# How tightly does a vacancy hold its electron?

An oxygen atom that leaves an oxide as gas leaves two electrons behind. If both go free, the vacancy is V²⁺. If it keeps one, it is V⁺. The energy $b$ that holds this one electron is on neither axis below, but three readings are enough to find it.

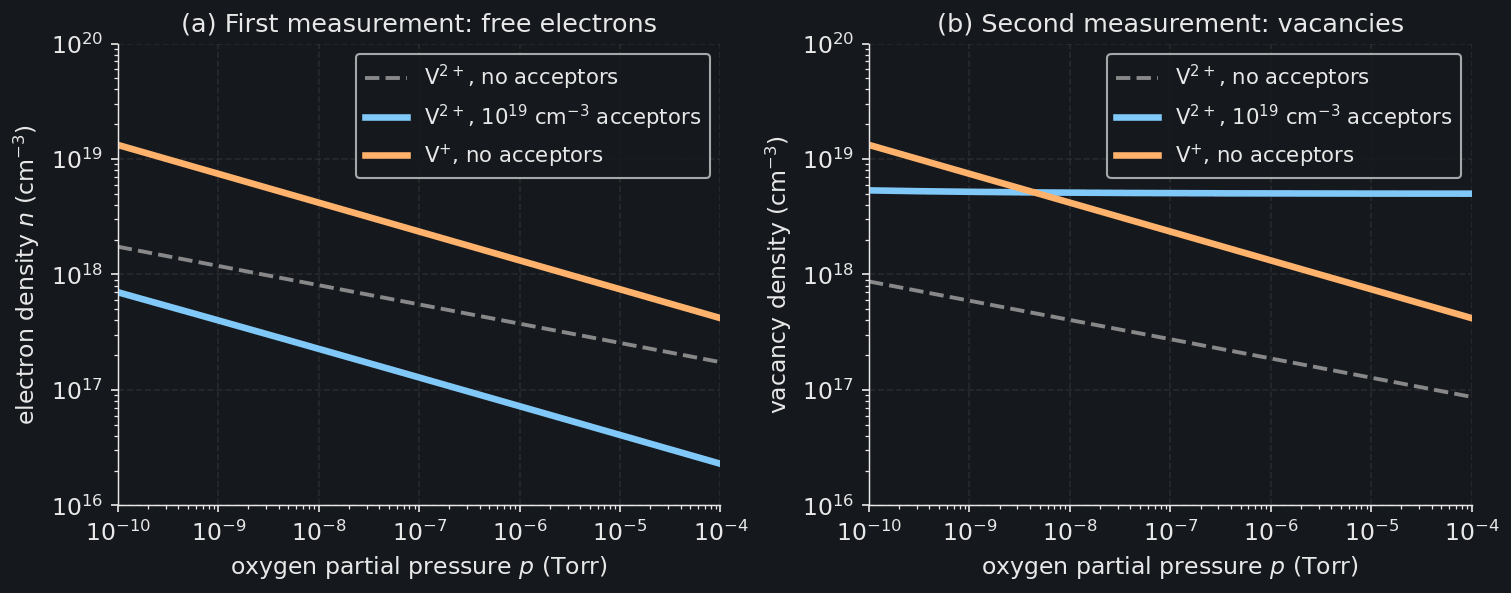

The curves are calculated for model oxides at 1300 K, where $kT = 0.112$ eV, and do not describe a particular material. All three share the same energy cost for making a V²⁺ and two free electrons.

**Step 1: count electrons per vacancy.** Follow the orange line from panel (a) to panel (b). Its height is the same in both, so there is one free electron per vacancy, and the other stayed behind. Compare the grey dashed line, which sits lower in (b) than in (a) by the factor you would expect for V²⁺.

**Step 2: find what stays fixed.** Making a V²⁺ releases two electrons, so at a given temperature and oxygen pressure equilibrium fixes the product $v n^2$, where $v$ is the density of V²⁺ and $n$ that of free electrons. Take the blue line at $10^{-6}$ Torr:

- panel (a): $n \approx 7 \times 10^{16}$ cm⁻³
- panel (b): $v \approx 5 \times 10^{18}$ cm⁻³

$$v n^2 \approx 2.45 \times 10^{52}\ \text{cm}^{-9}$$

Now read the grey line at the same pressure in both panels and form the same product. The acceptors have moved both densities a long way, in opposite directions, yet the product agrees within reading error.

**Step 3: carry the product to the orange oxide.** Here, at $10^{-6}$ Torr, the electron density is $n_1 \approx 1.3 \times 10^{18}$ cm⁻³. The few V²⁺ that must coexist with the V⁺ have density

$$v_2 = \frac{2.45 \times 10^{52}}{(1.3 \times 10^{18})^2} \approx 1.45 \times 10^{16}\ \text{cm}^{-3}.$$

The V⁺ density equals $n_1$, so V⁺ outnumbers V²⁺ by about 90 to 1. The orange line was drawn with V⁺ alone, and at this pressure that leaves out only about 1% of the vacancies.

**Step 4: turn the ratio into an energy.** For dilute electrons,

$$\frac{\text{V}^{+}}{\text{V}^{2+}} = 2\,\frac{n_1}{N_c}\,e^{b/kT}.$$

The 2 counts the spin states of the bound electron. $N_c = 2.26 \times 10^{20}$ cm⁻³ is the effective density of conduction states, so $n_1/N_c$ measures how sparsely they are filled. Solving for the exponential,

$$e^{b/kT} \approx 90 \times \frac{2.26 \times 10^{20}}{2 \times 1.3 \times 10^{18}} \approx 90 \times 87 \approx 7800,$$

$$b \approx 0.112\ \text{eV} \times \ln 7800 \approx 1.00\ \text{eV}.$$

**Step 5: the reading error.** Written out in full, the exponential is proportional to $n_1^2/(v n^2)$. Suppose $n_1$ is read to 8%, $n$ to 7% and $v$ to 6%. If all the errors push the same way, they add up to roughly $16 + 14 + 6 = 36\%$. The logarithm turns this into $0.36\,kT$:

$$b = 1.00 \pm 0.04\ \text{eV}.$$

A poor reading of a density still gives a good energy.

The choice of pressure hardly matters either. In panel (a) the orange and blue lines run almost parallel, so $n_1/n$ is nearly the same everywhere, and in panel (b) the blue line is almost flat. The same $b$ comes out at any pressure drawn.

**What the electron volt pays for.** The exponential was a product of two factors, 90 and 87, and each is worth about 0.5 eV. The factor 87 is the pull of the conduction band: a free electron has many more states open to it than a bound one. At this electron density, a binding energy of 0.5 eV would only balance that pull and leave V⁺ and V²⁺ equally common. The second half electron volt is what makes V⁺ win by 90 to 1. At 1300 K, an electron bound by several $kT$ can still be free half the time.